Electrosorption valency and the dipole moment of an adsorbed ion

When ions from an electrolyte adsorb on a metal film held at fixed potential, charge flows in the external circuit. The charge per adsorbed ion defines the electrosorption valency l. The six problems below connect l with the dipole moment μ that the adsorbed ion adds to the interface, and apply the connection to iodide on a (111)-oriented platinum contact film.

Conventions

The elementary charge e is positive, and z is the charge number of the ion in solution, so z = −1 for I⁻. The x axis points from the metal into the solution. The electrode potential φ is the potential of the metal minus that of the solution interior, up to a constant set by the reference electrode.

Γ is the number of adsorbed ions per area. Ions in the diffuse layer are not part of Γ. The charge density σ is the charge supplied to the metal through the external circuit, per area, counted from the state with Γ = 0 at its potential of zero charge (pzc). Electrons that pass directly between an adsorbed ion and the metal do not cross the circuit and do not change σ.

Premises: the interface is planar on average, the supporting ions do not adsorb, and no steady reaction current flows. All derivatives are taken at Γ = 0 and at the pzc. The valency is defined by

l = −(1/e) (∂σ/∂Γ) at fixed φ.

Problem 1. Where does the charge go?

Let σ_D be the charge per area in the diffuse layer. Express its change per adsorbed ion, at fixed potential, through z and l. What does l = z mean?

Solution

The whole interface is neutral. The circuit has supplied σ, the adsorbed ions have brought zeΓ from the solution, and the diffuse layer holds the rest:

σ + zeΓ + σ_D = 0.

An exchange of electrons between ion and metal moves charge inside the first two terms and leaves their sum unchanged. Differentiating at fixed φ gives

∂σ_D/∂Γ = −∂σ/∂Γ − ze = el − ze = −e(z − l).

If l = z, the circuit supplies −ze per ion. This balances the charge that the ion brought, and the diffuse layer stays as it was. For iodide with l = −1 the circuit supplies +e per ion, which means that one electron leaves the metal through the wire.

The same current flows whether the electron came from the ion or the ion kept its charge and the metal formed a countercharge. The difference z − l therefore measures how much countercharge the diffuse layer must provide. It is not by itself the charge left on the adsorbate.

Problem 2. The potential step of a dipole layer

A planar charge distribution ρ(x) is neutral as a whole and confined to a finite interval. Find the potential on its metal side minus the potential on its solution side. Apply the result to Γ adsorbed ions per area that each add a dipole moment μ along x.

Solution

The field vanishes on both sides because the layer is neutral. Inside, Gauss's law gives dE/dx = ρ/ε0, where ρ includes every charge, also that of polarised solvent. The potential difference is the integral of the field. Integrating by parts,

φ_left − φ_right = ∫ E dx = [xE] − ∫ x (dE/dx) dx = −(1/ε0) ∫ xρ dx.

The boundary term is zero because E is zero at both ends. The last integral is the dipole moment per area. If adsorption changes it by μΓ, the electrode potential changes by

Δφ = −μΓ/ε0.

A positive μ has its positive end towards the solution and lowers the potential of the metal relative to the solution. A negative μ raises it.

Here μ is the total change per ion in the dipole moment of a neutral interface. It contains the ion, its countercharge on the metal, the shift of the metal electrons and the response of the solvent. For this reason ε0 stands in the formula and no relative permittivity appears.

Problem 3. From the dipole moment to the valency

Let C_H be the capacity per area of the inner layer and C_D that of the diffuse layer, both at the pzc with Γ = 0. Derive l in terms of μ, and take the limit of excess supporting electrolyte.

Solution

Near the reference state the potential is linear in its two variables:

φ − φ_pzc = aσ + bΓ.

Two simple paths fix the two coefficients.

First path: keep Γ = 0 and charge the metal. The inner layer and the diffuse layer are in series, so

a = 1/C, with 1/C = 1/C_H + 1/C_D.

Second path: adsorb ions and supply σ = −zeΓ at the same time. By Problem 1 the diffuse layer then stays empty. What has been added is a neutral dipole layer, and Problem 2 gives the potential change −μΓ/ε0. Inserting σ = −zeΓ into the linear law yields

−zeΓ/C + bΓ = −μΓ/ε0, hence b = ze/C − μ/ε0.

The complete law is

φ − φ_pzc = (σ + zeΓ)/C − μΓ/ε0.

At fixed potential the left side does not change. Therefore

∂σ/∂Γ = −ze + Cμ/ε0,

and the definition of l gives

l = z − Cμ/(eε0).

In Gouy–Chapman theory C_D at zero charge is the permittivity of the solution divided by the Debye length. The Debye length falls as the inverse square root of the salt concentration, so at fixed permittivity C_D grows without bound as salt is added. In the limit of excess electrolyte C becomes C_H:

l = z − C_H μ/(eε0), or μ = eε0 (z − l)/C_H.

The general formula also shows what less salt does. If C_D equals C_H, then C = C_H/2, and the same dipole moment produces half the difference z − l. As C_D goes to zero, l goes to z. A valency thus belongs to a stated electrolyte, and the capacity used with it must belong to the same electrolyte.

Problem 4. A point-charge model

Model the inner layer as a plate capacitor of thickness d and permittivity ε = ε_r ε0, so that C_H = ε/d. Each adsorbed ion sits at distance x_a from the metal, with 0 < x_a < d. On adsorption it passes δ electrons to the metal, where δ may be a fraction and is held constant. Find l in excess electrolyte, and the dipole moment.

Solution

The ion arrives with charge number z and loses δ electrons, so the adsorbate carries (z + δ)e. The metal has received σ from the circuit and −δe from each ion. Its surface charge is

σ_M = σ − δeΓ.

Between the metal and the adsorbate plane the field is σ_M/ε. Beyond that plane it is [σ_M + (z + δ)eΓ]/ε = (σ + zeΓ)/ε. Adding the two potential drops,

φ − φ_pzc = (σ − δeΓ) x_a/ε + (σ + zeΓ)(d − x_a)/ε.

Define the geometric factor g = (d − x_a)/d, so that x_a/d = 1 − g. It is the fraction of the potential drop that lies between the adsorbate plane and the solution when the capacitor is charged without adsorbed ions. At fixed φ,

0 = (∂σ/∂Γ − δe)(1 − g) + (∂σ/∂Γ + ze) g,

so ∂σ/∂Γ = δe(1 − g) − zeg, and

l = gz − δ(1 − g).

For the dipole moment, subtract this from z:

z − l = z(1 − g) + δ(1 − g) = (z + δ)(1 − g).

With μ = eε0(z − l)/C_H and C_H = ε_r ε0/d this becomes

μ = (z + δ) e x_a/ε_r.

This is the charge on the adsorbate times its distance from the metal, reduced by the permittivity of the layer. The second path of Problem 3 gives the same answer: for σ = −zeΓ the drop beyond the adsorbate plane vanishes, and the rest is −(z + δ)eΓx_a/ε = −μΓ/ε0.

Problem 5. What can be learned from l?

Suppose l and C_H are known. Can δ and g be found separately? For an anion with z = −1 and −1 < l < 0, what range of δ is allowed if 0 ≤ δ < 1 and the adsorbate lies within the inner layer?

Solution

The capacity C_H = ε/d contains neither δ nor g. The valency enters the model through

(z + δ)(1 − g) = z − l.

This is one equation for two unknowns. For each chosen δ with z + δ ≠ 0 it returns

g = 1 − (z − l)/(z + δ).

A nearly discharged ion far from the metal and a highly charged ion close to it can therefore have the same l and the same μ. Within this model, l determines the product of charge and relative distance, but not its factors.

For z = −1 the relation reads 1 − g = (1 + l)/(1 − δ). The right side is positive, so g < 1. The requirement g ≥ 0 means 1 + l ≤ 1 − δ, or

δ ≤ −l.

The limiting case δ = −l has g = 0 and puts the adsorbate at the outer edge of the inner layer. Reading −l directly as the number of transferred electrons amounts to choosing this case. The opposite choice, δ = 0, gives g = −l and leaves the full ionic charge on the adsorbate.

Problem 6. Iodide on a (111) platinum contact film

Treat the film in an iodide-containing electrolyte with excess supporting salt as a model system. The potential is held at the pzc of the iodide-free film, and Γ is varied through the iodide concentration. The readings are made up for the exercise:

Γ = 0: σ = 0
Γ = 10¹⁷ m⁻²: σ = 0.0143 C/m²
Γ = 2 × 10¹⁷ m⁻²: σ = 0.0283 C/m²

The inner-layer capacity is assumed to be C_H = 0.25 F/m².

(a) Find l from the initial slope.
(b) Find μ and its direction.
(c) Find the potential shifts at the first nonzero coverage.
(d) Compare different divisions into charge and position.
(e) Find how a charge error affects μ.

Solution

(a) The valency needs the slope at Γ = 0. Assume a parabola through the three readings, σ = pΓ + rΓ². With readings σ₁ at Γ₁ and σ₂ at 2Γ₁, the combination 4σ₁ − σ₂ removes r and leaves 2pΓ₁. Hence

p = (4σ₁ − σ₂)/(2Γ₁) = 1.45 × 10⁻¹⁹ C per ion,

l = −p/e = −0.902.

The circuit supplies positive charge, so electrons leave the metal through the wire.

(b) The difference that carries the dipole moment is

z − l = −0.0981.

Since the electrolyte is in excess, Problem 3 gives

μ = eε0(z − l)/C_H = −5.57 × 10⁻³¹ C m = −0.167 D.

The negative sign means that the negative end points towards the solution. In the point-charge model the same result is (z + δ)x_a/ε_r = μ/e = −0.0347 Å. This small length already contains the permittivity of the layer and is not the distance of the ion from the metal.

(c) Use the linear law at Γ₁ = 10¹⁷ m⁻². If the metal receives the charge −zeΓ₁, which keeps the diffuse layer empty, the potential changes by

−μΓ₁/ε0 = 6.29 mV.

If instead no charge is supplied, σ = 0 and the law gives

(ze/C_H − μ/ε0)Γ₁ = elΓ₁/C_H = −57.8 mV.

The two shifts have opposite signs. In the second case the diffuse layer must hold the countercharge of the iodide, and the potential drop of that charge separation outweighs the dipole term. 

(d) Take δ = 0 and two assumed trial values, δ = 0.5 and δ = 0.8. Problem 5 then gives:

δ = 0: adsorbate charge number −1, g = 0.902, x_a/d = 0.0981
δ = 0.5: adsorbate charge number −0.500, g = 0.804, x_a/d = 0.196
δ = 0.8: adsorbate charge number −0.200, g = 0.509, x_a/d = 0.491

All three lines reproduce the l of part (a) and the μ of part (b). As more electrons pass to the metal, the model must place the remaining charge farther out. By Problem 5, δ cannot exceed 0.902 if the adsorbate is to stay inside the inner layer.

The relative distance x_a/d is plotted against δ, with z = −1 and the valency l = −0.902 held fixed. It rises slowly at first and then steeply, and it reaches the outer edge of the inner layer at δ = −l. Every point of the curve up to this edge is a division into charge and position that gives the same l.

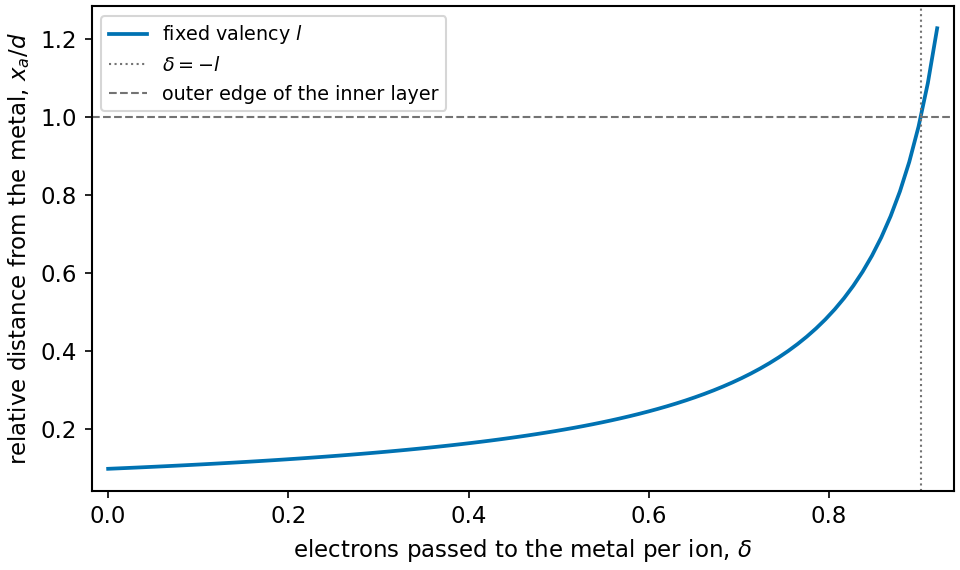

(e) Assume that each of the two nonzero charge readings may be wrong by up to u = 0.0002 C/m², while Γ and C_H are free of error. In the worst case the errors have opposite signs, and 4σ₁ − σ₂ changes by 5u. The error of l is then

Δl = 5u/(2eΓ₁) = 0.0312.

Relative to l this is 3.5 %. The dipole moment, however, is proportional to z − l, and its relative error is

Δl/|z − l| = 32 %.

The sign of μ survives, because Δl is smaller than |z − l|. Its magnitude is much less certain than l, since it comes from the small difference between two nearly equal numbers.

For this model film, the readings thus give a valency of −0.902 and an outward dipole component of −0.167 D per adsorbed iodide. They leave the division into partial charge and position open.